# Count inflation when the size distribution is not a power law

A counter sizes the particles in filtered hydrofluoric acid. Let $N(>d)$ be the true concentration of particles with diameter above $d$. Suppose each particle is counted once, with indicated diameter $d'$ given by $\ln d'=\ln d+sz$. Here $s$ is constant and $z$ is a standard Gaussian variable independent of $d$. The inflation factor $F$ is the indicated concentration above a threshold $D$, divided by $N(>D)$.

## Where the power law enters

A particle with error $z$ registers above $D$ if $d>De^{-sz}$. Averaging over errors, with $u=-sz$, gives

$$F=\int_{-\infty}^{\infty}\frac{e^{-u^2/2s^2}}{s\sqrt{2\pi}}\,\frac{N(>De^u)}{N(>D)}\,du. \tag{1}$$

The assumption $N(>d)=Ad^{-k}$, with $k>0$, enters here: it turns the ratio into $e^{-ku}$.

**Predict:** does the integrand then peak at the threshold, above it or below it?

Complete the square:

$$-\frac{u^2}{2s^2}-ku=\frac{k^2s^2}{2}-\frac{(u+ks^2)^2}{2s^2}.$$

The remaining Gaussian integrates to one, so the power law gives

$$F_0=e^{k^2s^2/2}.$$

That Gaussian has mean $-ks^2$ and standard deviation $s$. The integral therefore samples the distribution around $De^{-ks^2}$, below the threshold.

## Dropping the assumption

Let $\ln N$ be a smooth function of $\ln d$, with slope $-k$ and second derivative $-c$ at $D$. Write

$$\ln\frac{N(>De^u)}{N(>D)}=-ku+g(u),\qquad g(u)=-\frac{c}{2}u^2+O(u^3).$$

Completing the same square in (1) gives

$$F=F_0\,\langle e^{g(u)}\rangle,$$

where the brackets average over the shifted Gaussian.

**Predict:** if the log–log curve steepens with size everywhere, is $F$ above or below $F_0$?

A concave curve lies below its tangent. Hence $g\le0$ and $F\le F_0$.

Now assume that, across the shifted Gaussian, $|g|\ll1$ and the quadratic term dominates $g$. Then $\langle e^g\rangle\approx1-c\langle u^2\rangle/2$.

**Predict:** is $\langle u^2\rangle$ equal to $s^2$?

The mean square is the variance plus the squared mean, $s^2+k^2s^4$. To first order in the curvature,

$$F\approx F_1=F_0(1+\delta),\qquad \delta=-\frac{cs^2}{2}\left(1+k^2s^2\right). \tag{2}$$

The first term comes from the width of the sampled range, the second from its displacement.

## Size of the correction in the acid

Model the filtered acid by the assumed distribution

$$N(>d)=B\,d^{-k_0}e^{-d/d_f},$$

with assumed parameters $k_0$ = 3 and $d_f$ = 10 nm. The constant $B$ cancels from $F$. Take a threshold of 30 nm and an assumed sizing error $s$ = 0.15.

**Predict:** what are $k$ and $c$ at the threshold?

Differentiating $\ln N$ with respect to $\ln d$ gives $k=k_0+D/d_f$ and $c=D/d_f$. Thus $k$ = 6.0 and $c$ = 3.0, and the shifted Gaussian is centred at a diameter of 26.2 nm.

| Calculation | Inflation factor |
|---|---|
| Tangent power law, $F_0$ | 1.499 |
| First correction, $F_1$ from (2) | 1.408 |
| Numerical integration of (1), $F$ | 1.421 |

In this model the first correction lowers the factor by 6.1% and removes more than three quarters of the error in $F_0$.

The step to (2) assumed $|g|\ll1$ across the shifted Gaussian, which widens and moves away from the threshold as $s$ grows. The plot shows $F$, $F_0$ and $F_1$ against $s$ for $D$ = 30 nm, $k_0$ = 3 and $d_f$ = 10 nm. The tangent power law overestimates $F$ by a growing margin, while $F_1$ stays close to $F$ up to about the tabulated case, $s$ = 0.15, and falls well below it at the largest errors shown.

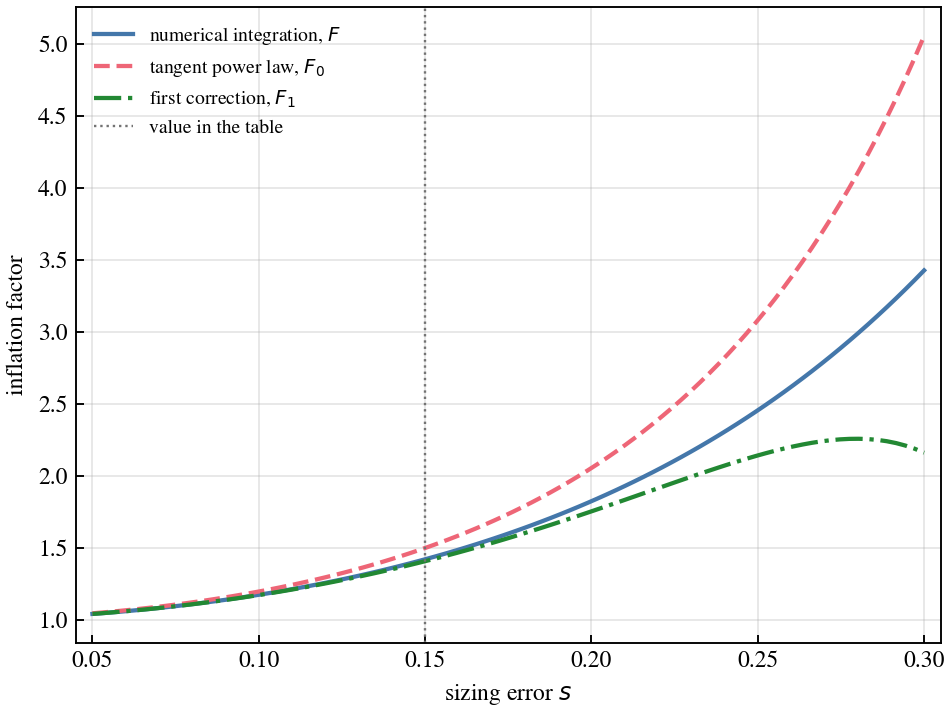

**Predict:** if you divide the indicated concentration by $F_0$, do you recover too much or too little?

You obtain $N(>D)\,F/F_0$. For the model acid, that is too little by 5.2%.